**The claim.** Grow Mg-doped GaN at fixed temperature and fixed chemical potentials. Let $N_A$, $p$ and $c$ be the densities of Mg$^-$, holes and mobile H$^+$. For dilute defects and nondegenerate holes, mass action gives $N_Ap=K_A$ and $c=K_Hp$. If no other charges enter neutrality, $N_A=p+c=(1+K_H)p$, so

$$N_A=\sqrt{K_A(1+K_H)},\qquad p=\sqrt{\frac{K_A}{1+K_H}} .$$

**The smallest model.** Take a cell with two sites. The first is either free of Mg or holds Mg$^-$. The second is empty, holds a hole, or holds H$^+$; the model excludes double occupation. Measure the Fermi level $E_F$ from the hole level and set $y=e^{-E_F/kT}$. Relative to the unoccupied site, the weights are

- hole: $y$
- H$^+$: $Ky$, with $K=e^{B/kT}$
- Mg$^-$: $a/y$, with $a=e^{-E_A/kT}$

Here $E_A$ and $-B$ are the formation energies of Mg$^-$ and H$^+$ at $E_F=0$.

**Why it closes.** Zero mean charge requires

$$\frac{a/y}{1+a/y}=\frac{(1+K)y}{1+(1+K)y}.$$

Equal occupancies mean equal odds (occupied to unoccupied), so $a/y=(1+K)y$ and

$$y=\sqrt{\frac{a}{1+K}},\qquad \frac{n_A}{1-n_A}=\sqrt{a(1+K)},$$

where $n_A$ is the Mg occupancy. In this model the square-root law holds for the odds at any filling.

**With numbers.** Take 1300 K and assumed model energies $E_A=$ 1.6 eV and $B=$ 0.5 eV, so that $K=$ 86.8. "Without H" means $K=0$.

| | without H | with H |
|---|---|---|
| $E_F$ (eV) | 0.800 | 1.05 |
| $y$ | 7.92 × 10⁻⁴ | 8.45 × 10⁻⁵ |
| Mg odds | 7.92 × 10⁻⁴ | 0.00742 |
| $n_A$ | 7.91 × 10⁻⁴ | 0.00736 |

**Odds or densities?** The odds rise by $\sqrt{1+K}=$ 9.37, the occupancy by 9.31. The two factors merge as $a\to0$ at fixed $K$. With $N_s$ cells per volume, that limit gives the general law with $K_A=N_s^2a$ and $K_H=K$.

**Where the energy comes from.** Hydrogen raises $E_F$ by $\tfrac12kT\ln(1+K)=$ 0.251 eV, which lowers the formation energy of Mg$^-$ by the same amount. A dilute native donor of charge $+qe$, left out of neutrality, has odds proportional to $y^q$. They change by the factor $(1+K)^{-q/2}$, which is 0.00122 for $q=3$.

At which Fermi level do the charges balance, with and without hydrogen? The occupancies of Mg$^-$ and of the positive charges are plotted against $E_F$ at 1300 K, with $E_A=$ 1.6 eV and $B=$ 0.5 eV held fixed. Hydrogen lifts the positive curve and leaves the Mg$^-$ curve as it is, so their crossing moves up along the latter, from $E_F=$ 0.800 eV to 1.05 eV.

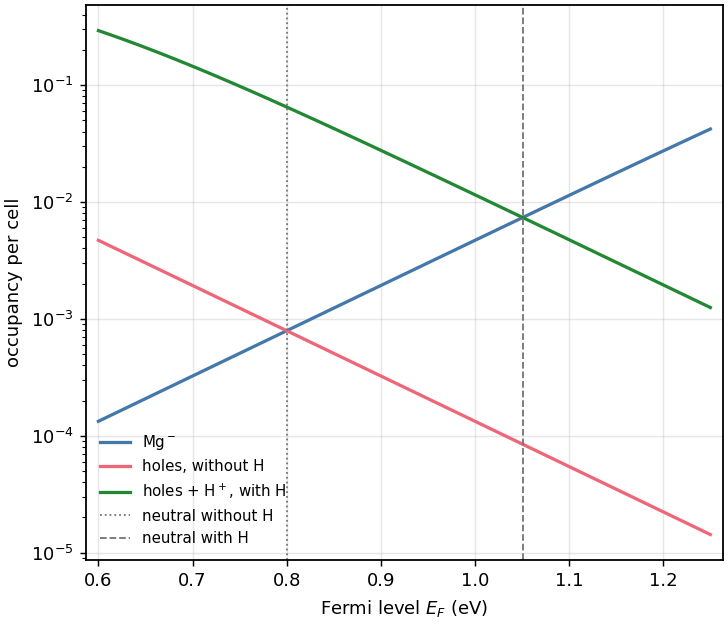

**Why a square root?** Demand zero charge in each single cell, and the allowed weights are $1$, $a$ and $aK$: the Mg odds become $a(1+K)$, without a root. Now let $M$ cells share charge, so that just their total charge is zero. The weight of $n$ Mg ions is

$$\binom{M}{n}^2[a(1+K)]^n .$$

For large $n$ and $M-n$ its maximum lies at $n/(M-n)=\sqrt{a(1+K)}$. The root comes from placing the two charges independently.

**What removal buys.** During growth the hole occupancy is $n_A/(1+K)$. Extract the hydrogen with Mg$^-$ frozen in place, and neutrality raises it to $n_A$, a gain of $1+K=$ 87.8. The product of Mg and hole odds is then $a(1+K)$ instead of $a$. At the growth temperature and chemical potentials the Mg is therefore supersaturated by $1+K$, and the gain requires that it stay frozen.